# Dirac–Coulomb levels in $d$ spatial dimensions

## Premises and conventions

I take $d\ge 2$ spatial dimensions, a mass $m>0$, a coupling $g>0$ and the Hamiltonian

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r),\qquad V=-\frac{g\hbar c}{r},\qquad \mathbf p=-i\hbar\nabla .$$

The matrices are Hermitian and satisfy $\{\alpha_i,\alpha_j\}=2\delta_{ij}$, $\{\alpha_i,\beta\}=0$, $\beta^2=1$. The potential is $1/r$ in every $d$; this is a premise, not a solution of the $d$-dimensional Poisson equation.

I look for bound states with these properties:

1. $-mc^2<E<mc^2$.
2. $\psi$ is normalisable.
3. The potential energy $\langle V\rangle$ is finite.

The third condition fixes the behaviour at the origin. Step 4 shows why normalisability does not suffice for this when $d=2$.

## Step 1: split off the angular part

Let $\alpha_r=\boldsymbol\alpha\cdot\mathbf x/r$, so that $\alpha_r^2=1$, and define

$$\Lambda=-\sum_{i<j}\alpha_i\alpha_j\,(x_i\partial_j-x_j\partial_i).$$

$\Lambda$ is Hermitian, because each term is a product of two commuting anti-Hermitian factors. It acts on angles and spin and commutes with every function of $r$ and with $\partial_r$. Multiplying out the product and separating equal from unequal indices gives

$$(\boldsymbol\alpha\cdot\mathbf x)(\boldsymbol\alpha\cdot\nabla)=r\partial_r-\Lambda
\quad\Rightarrow\quad
\boldsymbol\alpha\cdot\nabla=\alpha_r\left(\partial_r-\frac{\Lambda}{r}\right).$$

Now I need to move $\Lambda$ past $\alpha_r$. The product rule and the anticommutators give

$$(\boldsymbol\alpha\cdot\nabla)(\boldsymbol\alpha\cdot\mathbf x)=d+2r\partial_r-(\boldsymbol\alpha\cdot\mathbf x)(\boldsymbol\alpha\cdot\nabla)=d+r\partial_r+\Lambda .$$

The same operator, computed from the radial form with $\boldsymbol\alpha\cdot\mathbf x=r\alpha_r$, is

$$\alpha_r\left(\partial_r-\frac{\Lambda}{r}\right)r\alpha_r=1+r\partial_r-\alpha_r\Lambda\alpha_r .$$

Comparison gives $\alpha_r\Lambda\alpha_r=1-d-\Lambda$. The shifted operator

$$\mathcal K=\Lambda+\frac{d-1}{2}$$

therefore anticommutes with $\alpha_r$, and

$$\boldsymbol\alpha\cdot\nabla=\alpha_r\left(\partial_r+\frac{d-1}{2r}-\frac{\mathcal K}{r}\right).$$

## Step 2: the eigenvalues of $\mathcal K$

I square this operator. With $A=\partial_r+(d-1)/(2r)$ and $[A,1/r]=-1/r^2$,

$$\nabla^2=\left(A+\frac{\mathcal K}{r}\right)\left(A-\frac{\mathcal K}{r}\right)=A^2-\frac{\mathcal K^2-\mathcal K}{r^2},$$

$$A^2=\partial_r^2+\frac{d-1}{r}\partial_r+\frac{(d-1)(d-3)}{4r^2}.$$

On spherical harmonics of degree $\ell$ the Laplacian is $\partial_r^2+\frac{d-1}{r}\partial_r-\frac{\ell(\ell+d-2)}{r^2}$. $\Lambda$ is built from rotation generators and spin matrices, so it preserves $\ell$. Comparing the $1/r^2$ terms gives

$$\left(\mathcal K-\tfrac12\right)^2=\left(\ell+\frac{d-2}{2}\right)^2 .$$

The possible eigenvalues are

$$\mathcal K=\ell+\frac{d-1}{2}\quad(\ell\ge0),\qquad
\mathcal K=-\left(\ell-1+\frac{d-1}{2}\right)\quad(\ell\ge1).$$

For $\ell=0$ the second root is dropped, because $\Lambda$ annihilates constants and leaves $\mathcal K=(d-1)/2$.

Every value listed does occur. For a constant spinor $\chi$, take the polynomial $(x_1+x_2\alpha_1\alpha_2)^\ell\chi$. Since $\alpha_2\alpha_1\alpha_2=-\alpha_1$, it is annihilated by $\boldsymbol\alpha\cdot\nabla$. Hence $\Lambda=r\partial_r=\ell$ on it, which is the positive eigenvalue. Multiplication by $\alpha_r$ reverses the sign of $\mathcal K$ and supplies the negative ones.

## Step 3: the conserved $K$ and the radial equations

Let $K=\beta\mathcal K$. The matrix $\beta$ commutes with $\mathcal K$, which contains even products of the $\alpha_i$, and anticommutes with $\alpha_r$. So $K$ commutes with $\beta$, $\mathcal K$ and $\alpha_r$, and hence with $H$. Also $K^2=\mathcal K^2$. Writing $k$ for an eigenvalue of $K$ and labelling $j=\ell+\frac12$ with $\ell=0,1,2,\dots$, I have

$$|k|=\ell+\frac{d-1}{2}=j+\frac{d-2}{2}.$$

Both signs of $k$ occur: the polynomial of Step 2 has the same $\beta$ eigenvalue as $\chi$, and $\beta$ has both eigenvalues $\pm1$.

For given $k$, I choose an angular spinor $\Omega_+$ with $\beta\Omega_+=\Omega_+$ and $K\Omega_+=k\Omega_+$, and set $\Omega_-=\alpha_r\Omega_+$. Then $\beta\Omega_-=-\Omega_-$ and $K\Omega_-=k\Omega_-$. The ansatz

$$\psi=r^{-(d-1)/2}\left[F(r)\,\Omega_++iG(r)\,\Omega_-\right]$$

removes the term $(d-1)/(2r)$. Since $\mathcal K=\beta K$, the $\Omega_+$ and $\Omega_-$ parts of $H\psi=E\psi$ are

$$\hbar c\left(G'+\frac{k}{r}G\right)=(E-V-mc^2)F,$$

$$\hbar c\left(-F'+\frac{k}{r}F\right)=(E-V+mc^2)G .$$

The dimension has disappeared except through the allowed values of $k$. In this sign convention the $d=3$ state with $\ell=0$ in the upper component has $k=+1$.

## Step 4: behaviour at the origin

I use $\rho=mcr/\hbar$, $\eta=E/(mc^2)$ and $u=(F,G)^T$. A prime now means $d/d\rho$:

$$u'=\left(\frac{M}{\rho}+N\right)u,\qquad
M=\begin{pmatrix}k&-g\\ g&-k\end{pmatrix},\qquad
N=\begin{pmatrix}0&-(1+\eta)\\-(1-\eta)&0\end{pmatrix}.$$

Direct multiplication gives three identities:

$$M^2=k^2-g^2,\qquad N^2=1-\eta^2\equiv\lambda^2,\qquad MN+NM=-2g\eta .$$

First let $g<|k|$ and $\gamma=\sqrt{k^2-g^2}>0$. The eigenvalues of $M$ are $\pm\gamma$. There is a series solution $u^{+}=\rho^\gamma(u_0+u_1\rho+\dots)$ with $Mu_0=\gamma u_0$. Its recursion $(n+\gamma-M)u_n=Nu_{n-1}$ is solvable for all $n\ge1$, because the determinant on the left is $(n+\gamma)^2-\gamma^2=n(n+2\gamma)\neq0$.

Let $u$ be any solution not proportional to $u^+$. Both $M$ and $N$ are traceless, so $\det(u^+,u)$ is a non-zero constant. Near the origin $|u^+|\le C\rho^\gamma$, hence $|u|\ge C'\rho^{-\gamma}$ with $C'>0$. The potential energy contains $\int|u|^2\rho^{-1}d\rho$, which then diverges. Condition 3 selects $u^+$.

Normalisability would not do this in general. The solution with exponent $-\gamma$ is square integrable at the origin when $2\gamma<1$. In $d=2$ with $|k|=\frac12$, this holds for every $0<g<\frac12$.

## Step 5: quantisation

Differentiating the first-order system and using the three identities,

$$u''=\left[\frac{M^2-M}{\rho^2}-\frac{2g\eta}{\rho}+\lambda^2\right]u .$$

Let $e_\pm$ be the eigenvectors of $M$ with eigenvalues $\pm\gamma$, and write $u^+=v_+e_++v_-e_-$. Then

$$v_+''=\left[\frac{\gamma(\gamma-1)}{\rho^2}-\frac{2g\eta}{\rho}+\lambda^2\right]v_+ .$$

By Step 4, $v_+$ is $\rho^\gamma$ times a power series with non-zero first coefficient. I take $\lambda>0$ and write $v_+=\rho^\gamma e^{-\lambda\rho}\sum_n a_n\rho^n$. Inserting this gives

$$(n+1)(n+2\gamma)\,a_{n+1}=2\left[\lambda(n+\gamma)-g\eta\right]a_n .$$

Suppose the series does not terminate. For any $0<\delta<\frac12$ and all sufficiently large $n$, the ratio $a_{n+1}/a_n$ exceeds $2\lambda(1-\delta)/(n+1)$. The coefficients then have one sign from some $n$ on, and the sum grows at least as fast as a constant times $e^{2\lambda(1-\delta)\rho}$. This beats $e^{-\lambda\rho}$, so the state is not normalisable. A bound state therefore requires an integer $n_r\ge0$ with

$$g\eta=\lambda(n_r+\gamma).$$

The right side is positive, so $\eta>0$. Squaring and inserting $\lambda^2=1-\eta^2$ gives

$$\boxed{E=mc^2\left[1+\frac{g^2}{\left(n_r+\sqrt{k^2-g^2}\right)^2}\right]^{-1/2}},\qquad |k|=j+\frac{d-2}{2}.$$

## Step 6: which $n_r$ belong to which sign of $k$

The condition above is necessary. To see when it is sufficient, I write $N$ in the basis $e_\pm$. It is traceless, and $MN+NM=-2g\eta$ fixes its diagonal:

$$N=\begin{pmatrix}-g\eta/\gamma&b\\ q&g\eta/\gamma\end{pmatrix},\qquad
bq=\lambda^2-\frac{g^2\eta^2}{\gamma^2}=\lambda^2\left[1-\left(1+\frac{n_r}{\gamma}\right)^2\right].$$

**Case $n_r\ge1$.** Here $bq\ne0$, so $b\neq0$. The first row of the system gives $v_-$ from $v_+$ and $v_+'$, and $v_-$ inherits the factor $e^{-\lambda\rho}$. Both signs of $k$ give a bound state at the same energy.

**Case $n_r=0$.** Here $bq=0$ and $v_+=a_0\rho^\gamma e^{-\lambda\rho}$. If $q=0$, then $v_-=0$ and the state is bound. If $q\neq0$, then $b=0$, and the second row gives

$$v_-=q\,a_0\,\rho^{-\gamma}e^{\lambda\rho}\int_0^\rho t^{2\gamma}e^{-2\lambda t}\,dt,$$

which grows at infinity. So I need $q=0$, which means $Ne_+=-\lambda e_+$. With $e_+=(1,y)^T$, the matrix $M$ requires $y=(k-\gamma)/g$ and $N$ requires $y=\lambda/(1+\eta)>0$. For $k<0$ these contradict each other. For $k>0$, the quantisation condition gives $\eta=\gamma/k$ and $\lambda=g/k$, so $\lambda/(1+\eta)=g/(k+\gamma)=(k-\gamma)/g$, and they agree.

The ranges are therefore $n_r=0,1,2,\dots$ for $k>0$ and $n_r=1,2,\dots$ for $k<0$.

## Step 7: collapse and weak coupling

The energy rises with $n_r$ and with $|k|$. The lowest level has $n_r=0$ and $k=(d-1)/2$:

$$E_0=mc^2\sqrt{1-\frac{4g^2}{(d-1)^2}} .$$

It reaches $E=0$ as $g\to(d-1)/2$ from below. For $g>|k|$ the exponents at the origin are $\pm i\nu$ with $\nu=\sqrt{g^2-k^2}$. Every non-zero solution then approaches a combination of $\rho^{i\nu}$ and $\rho^{-i\nu}$ with linearly independent vectors. Its norm $|u|$ stays above a positive constant near the origin, so $\int|u|^2\rho^{-1}d\rho$ diverges.

At $g=|k|$ the solution $u^+$ tends to a non-zero constant vector. The constant determinant keeps $|u|$ of every other solution above a positive bound, so the integral diverges again. No solution in that channel meets condition 3. I call this failure collapse. It starts in the channel of smallest $|k|$, at

$$g_c=\frac{d-1}{2},\qquad g_c=\frac12\ \text{ for } d=2 .$$

For small $g$ at fixed $n_r$ and $k$,

$$mc^2-E=\frac{mc^2g^2}{2(n_r+|k|)^2}+O(g^4).$$

I define the Rydberg of the problem as $R_g=\frac12mc^2g^2$. The leading binding of the lowest level is $4R_g/(d-1)^2$: one Rydberg in $d=3$ and four in $d=2$. In $d=2$, with $\eta_0=E_0/(mc^2)=\sqrt{1-4g^2}$, the full binding $B_0=mc^2-E_0$ obeys

$$\frac{B_0}{4R_g}=\frac{1-\eta_0}{2g^2}=\frac{2}{1+\eta_0}>1 ,$$

where I used $4g^2=1-\eta_0^2$.

The coupling $g$ runs from 0 to $g_c=\frac12$ in the plot of the two lowest levels with $k=\frac12$, at fixed $d=2$, together with the weak-coupling form $E=mc^2(1-2g^2)$ of the lowest one. The exact lowest level falls away from this form and drops steeply to $E=0$ at $g_c$, where the weak-coupling form still gives $\frac12mc^2$. The level with $n_r=1$ stays well above zero up to the collapse.

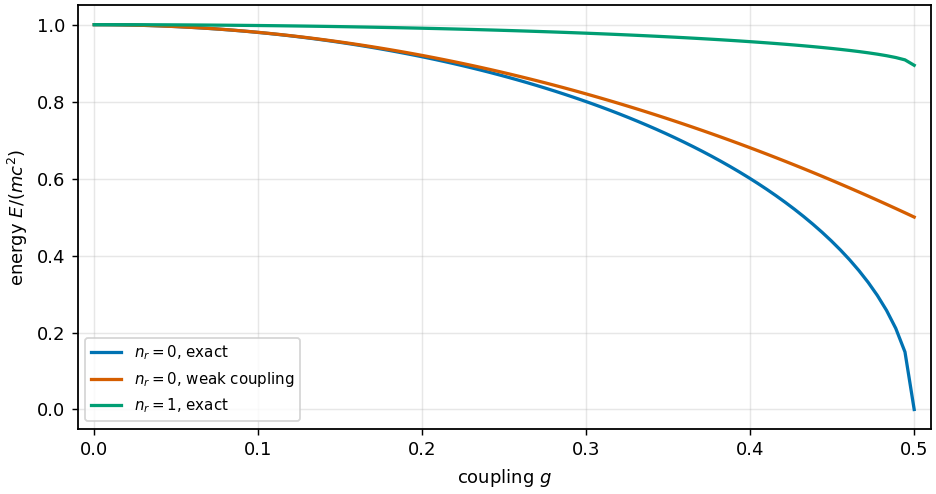

## Numerical illustration: a charged donor in a two-dimensional channel

My two-dimensional relativistic hydrogen atom is one electron bound to a fixed charge $+e$ in a model semiconductor channel with

$$H=v(\sigma_xp_x+\sigma_yp_y)+\frac{\Delta}{2}\sigma_z-\frac{e^2}{4\pi\epsilon_0\epsilon_r r}.$$

This is the Hamiltonian above with $d=2$, $c$ replaced by $v$, and $mc^2$ replaced by $\Delta/2$. The derivation used no property of $c$ except $c>0$. In this representation $\Lambda=-i\sigma_z\partial_\varphi$, so $K=-i\partial_\varphi+\frac12\sigma_z$ is the total angular momentum in units of $\hbar$, and $k=\pm\frac12,\pm\frac32,\dots$

I assume a velocity $v$ of 6 × 10⁵ m/s, a gap $\Delta$ of 1.2 eV and a dielectric constant $\epsilon_r$ of 12. The coupling is

$$g=\frac{e^2}{4\pi\epsilon_0\epsilon_r\hbar v},$$

which evaluates to 0.3038, below $g_c=\frac12$. For $k=\frac12$ the exponent $\gamma=\sqrt{\frac14-g^2}$ is 0.3971. The two lowest levels with $k=\frac12$, measured from midgap, are:

| $n_r$ | $E/(\Delta/2)$ | $E$ (eV) | binding $\Delta/2-E$ (meV) |
|---|---|---|---|
| 0 | 0.7942 | 0.4765 | 123 |
| 1 | 0.9772 | 0.5863 | 13.7 |

The weak-coupling value $4R_g=g^2\Delta$ for the lowest level is 111 meV. The full binding is larger by the factor $2/(1+\eta_0)$, which is 1.115.

At fixed $v$, the coupling reaches $g_c$ when $\epsilon_r$ is lowered to 7.29. In this model the donor has a lowest level with finite potential energy as long as $\epsilon_r$ stays above that value.